\section*{Threefold hindered rotor at intermediate barrier: a model of methanol's kind}

\subsection*{Problem}

A methyl group turns against a hydroxyl group through the torsional angle $\gamma$. I treat a one-dimensional model at zero total angular momentum, with a constant reduced rotational constant $F$ and a purely threefold barrier of height $V_3$. Energies are stated as wavenumbers, $E/hc$, and $p=-i\,d/d\gamma$ is dimensionless. The Hamiltonian is
\begin{equation}
H=Fp^2+\frac{V_3}{2}\,(1-\cos 3\gamma),\qquad \psi(\gamma+2\pi)=\psi(\gamma).
\end{equation}
The assumed parameters are $F=27\ \mathrm{cm^{-1}}$ and $V_3=370\ \mathrm{cm^{-1}}$. All numerical results below belong to this model.

\begin{enumerate}
\item Reduce the problem to Mathieu form and find the barrier parameter $s$.
\item Derive the level formulas for small and for large $s$.
\item Compute the two lowest levels of each torsional species, and test both limits against them.
\end{enumerate}

\subsection*{Solution}

\paragraph{Mathieu form.} I set $x=3\gamma/2$, so that $d^2/d\gamma^2=(9/4)\,d^2/dx^2$ and $(1-\cos3\gamma)/2=\sin^2x$. Dividing $H\psi=E\psi$ by $9F/4$ gives
\begin{equation}
-\frac{d^2\psi}{dx^2}+s\sin^2x\;\psi=b\,\psi,\qquad s=\frac{4V_3}{9F},\qquad E=\frac{9F}{4}\,b.
\end{equation}
Both $s$ and $b$ are pure numbers. Here
\begin{equation}
s=\frac{4\times 370\ \mathrm{cm^{-1}}}{9\times 27\ \mathrm{cm^{-1}}}=6.09,\qquad \frac{9F}{4}=60.75\ \mathrm{cm^{-1}}.
\end{equation}

\paragraph{Species and matrix.} In the basis $e^{im\gamma}/\sqrt{2\pi}$ with integer $m$, the term $\cos3\gamma$ couples $m$ to $m\pm3$ alone. I write $m=3k+\sigma$. Then $\sigma=0$ labels species $A$, and $\sigma=\pm1$ labels the degenerate pair $E$, whose two matrices are related by $k\to-k$. For each $\sigma$ the matrix for $b$ is
\begin{equation}
B_{kk}=4\left(k+\frac{\sigma}{3}\right)^2+\frac{s}{2},\qquad B_{k,k\pm1}=-\frac{s}{4}.
\end{equation}
Within each species I number the levels $v=0,1,\dots$ in ascending order. A torsional fundamental here means $v=0\to1$ at fixed $\sigma$.

\paragraph{Small $s$.} At fixed $m$, the first-order shift is the mean potential $V_3/2$. The states $m$ and $-m$ would mix in first order if $2|m|=3$, which no integer satisfies. Hence
\begin{equation}
E\to Fm^2+\frac{V_3}{2}\qquad(s\to0).
\end{equation}
The levels $v=0,1$ go over into $|m|=0,3$ for $A$ and into $|m|=1,2$ for $E$.

\paragraph{Large $s$.} At fixed $v$, I expand about one minimum, $s\sin^2x=sx^2-sx^4/3+\dots$, and scale $x=s^{-1/4}y$:
\begin{equation}
b\,\psi=\left[\sqrt{s}\left(-\frac{d^2}{dy^2}+y^2\right)-\frac{y^4}{3}+O(s^{-1/2})\right]\psi .
\end{equation}
The bracketed oscillator has eigenvalues $2v+1$. Its ladder operators give
\begin{equation}
\langle y^4\rangle=\frac{(v+1)(v+2)+(2v+1)^2+v(v-1)}{4}=\frac34\,(2v^2+2v+1).
\end{equation}
The second-order effect of $y^4$ is of order $s^{-1/2}$, like the sextic term, so to order $s^0$ the first-order shift suffices:
\begin{equation}
b=(2v+1)\sqrt{s}-\frac{2v^2+2v+1}{4}.
\end{equation}
Multiplying by $9F/4$ and using $(9F/4)\sqrt{s}=(3/2)\sqrt{FV_3}$, I get
\begin{equation}
E_v=3\sqrt{FV_3}\left(v+\frac12\right)-\frac{9F}{16}\,(2v^2+2v+1),
\end{equation}
\begin{equation}
\tilde\nu_{\rm well}=E_1-E_0=3\sqrt{FV_3}-\frac{9F}{4}.
\end{equation}
For the model,
\begin{equation}
\tilde\nu_{\rm well}=(299.8-60.8)\ \mathrm{cm^{-1}}=239.1\ \mathrm{cm^{-1}}.
\end{equation}

\paragraph{Levels.} I diagonalise $B$ for $\sigma=0$ and $\sigma=1$ with $-10\le k\le10$ and multiply the eigenvalues by $9F/4$. All entries in $\mathrm{cm^{-1}}$, measured from the potential minimum:

\begin{center}
\begin{tabular}{lcccc}
Level & $|m|$ & Matrix & Small-$s$ formula & Large-$s$ formula\\
\hline
$v=0$, $A$ & 0 & 126.6 & 185.0 & 134.7\\
$v=0$, $E$ & 1 & 135.3 & 212.0 & 134.7\\
$v=1$, $E$ & 2 & 332.9 & 293.0 & 373.8\\
$v=1$, $A$ & 3 & 416.4 & 428.0 & 373.8
\end{tabular}
\end{center}

For both $v=0$ levels the large-$s$ formula is the nearer one. For both $v=1$ levels the small-$s$ formula is nearer; for $E$ it is off by 39.9 $\mathrm{cm^{-1}}$, against 40.9 $\mathrm{cm^{-1}}$ for the large-$s$ formula.

\paragraph{Fundamentals.} The matrix levels give
\begin{equation}
\tilde\nu_A=289.8\ \mathrm{cm^{-1}},\qquad \tilde\nu_E=197.6\ \mathrm{cm^{-1}}.
\end{equation}
The large-$s$ formula offers one value for both. It is 17.5\% below $\tilde\nu_A$ and 21.0\% above $\tilde\nu_E$. The small-$s$ formula gives $9F=243\ \mathrm{cm^{-1}}$ for $A$ and $3F=81\ \mathrm{cm^{-1}}$ for $E$, both too low.

How does the barrier height decide whether a single large-$s$ value can serve both species? The figure shows the two matrix fundamentals and $\tilde\nu_{\rm well}$ against $V_3$, with $F=27\ \mathrm{cm^{-1}}$ held fixed. At the model's barrier the $A$ and $E$ curves are still far apart, with the formula between them; towards the high-barrier end they draw together and the formula comes close to both.

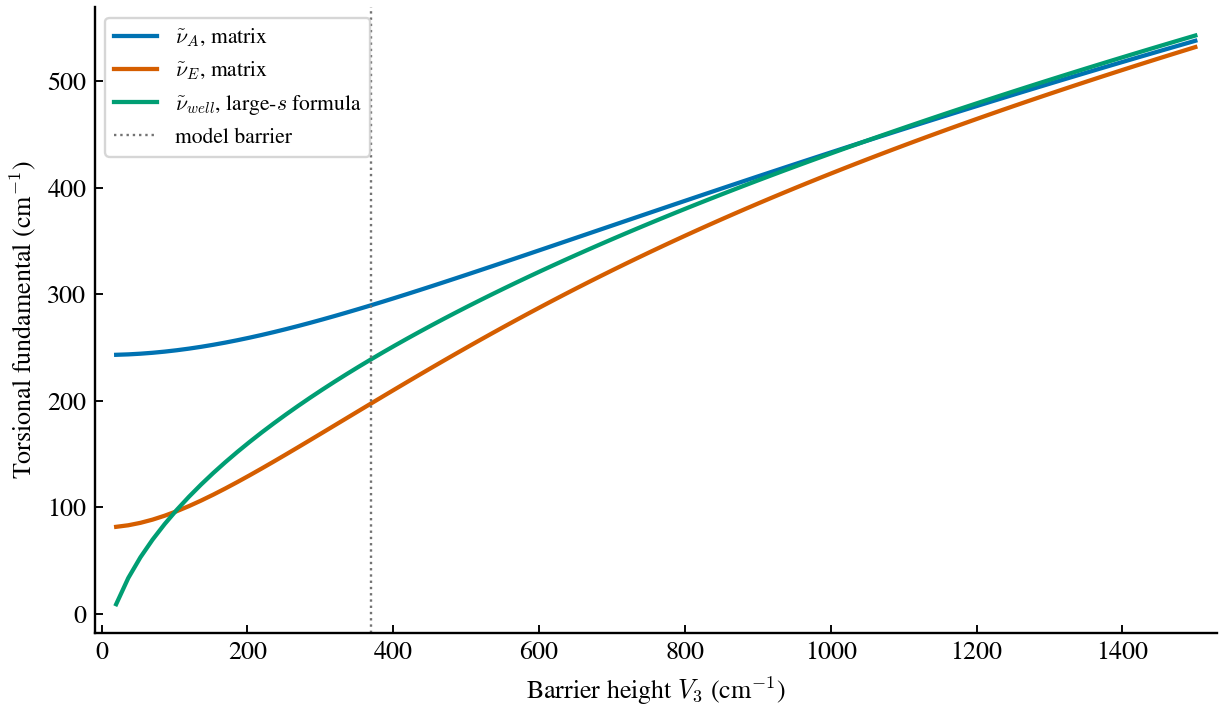

\paragraph{Where the error sits.} I represent each $v$ by three equivalent wells, with a local energy $\epsilon_v$ and a coupling $t_v$ between each pair of wells. The $3\times3$ matrix has the eigenvalues
\begin{equation}
E_{v,A}=\epsilon_v+2t_v,\qquad E_{v,E}=\epsilon_v-t_v\ \text{(twice)}.
\end{equation}
Solving for the two parameters,
\begin{equation}
\epsilon_v=\frac{E_{v,A}+2E_{v,E}}{3},\qquad t_v=\frac{E_{v,A}-E_{v,E}}{3}.
\end{equation}
The table gives $t_0=-2.90\ \mathrm{cm^{-1}}$ and $t_1=27.81\ \mathrm{cm^{-1}}$. The fundamentals separate into
\begin{equation}
\tilde\nu_A=(\epsilon_1-\epsilon_0)+2(t_1-t_0),\qquad \tilde\nu_E=(\epsilon_1-\epsilon_0)-(t_1-t_0),
\end{equation}
with $\epsilon_1-\epsilon_0=228.3\ \mathrm{cm^{-1}}$ and $t_1-t_0=30.7\ \mathrm{cm^{-1}}$. The one-well expansion contains no $t_v$. Its value exceeds the centre $\epsilon_1-\epsilon_0$ by 10.8 $\mathrm{cm^{-1}}$, which is less than the tunnelling term in either fundamental. In this model the missing tunnelling therefore outweighs the error of the centre.

\paragraph{A warning from the formula itself.} The large-$s$ level $v=1$ lies below the barrier top when $3\sqrt{s}-5/4<s$, that is, when
\begin{equation}
\left(\sqrt{s}-\frac12\right)\left(\sqrt{s}-\frac52\right)>0 .
\end{equation}
On the high-barrier side this requires $s>25/4$, or
\begin{equation}
V_3>\frac{225}{16}\,F=379.7\ \mathrm{cm^{-1}}.
\end{equation}
The model has $s=6.09$ and misses this condition. The formula places its own $v=1$ level at $373.8\ \mathrm{cm^{-1}}$, above the barrier of $370\ \mathrm{cm^{-1}}$, which contradicts the premise of motion confined to one well.

\paragraph{Answer.} For $s=6.09$ the fundamentals are $289.8\ \mathrm{cm^{-1}}$ ($A$) and $197.6\ \mathrm{cm^{-1}}$ ($E$). The single large-$s$ value of $239.1\ \mathrm{cm^{-1}}$ lies between them and reproduces neither.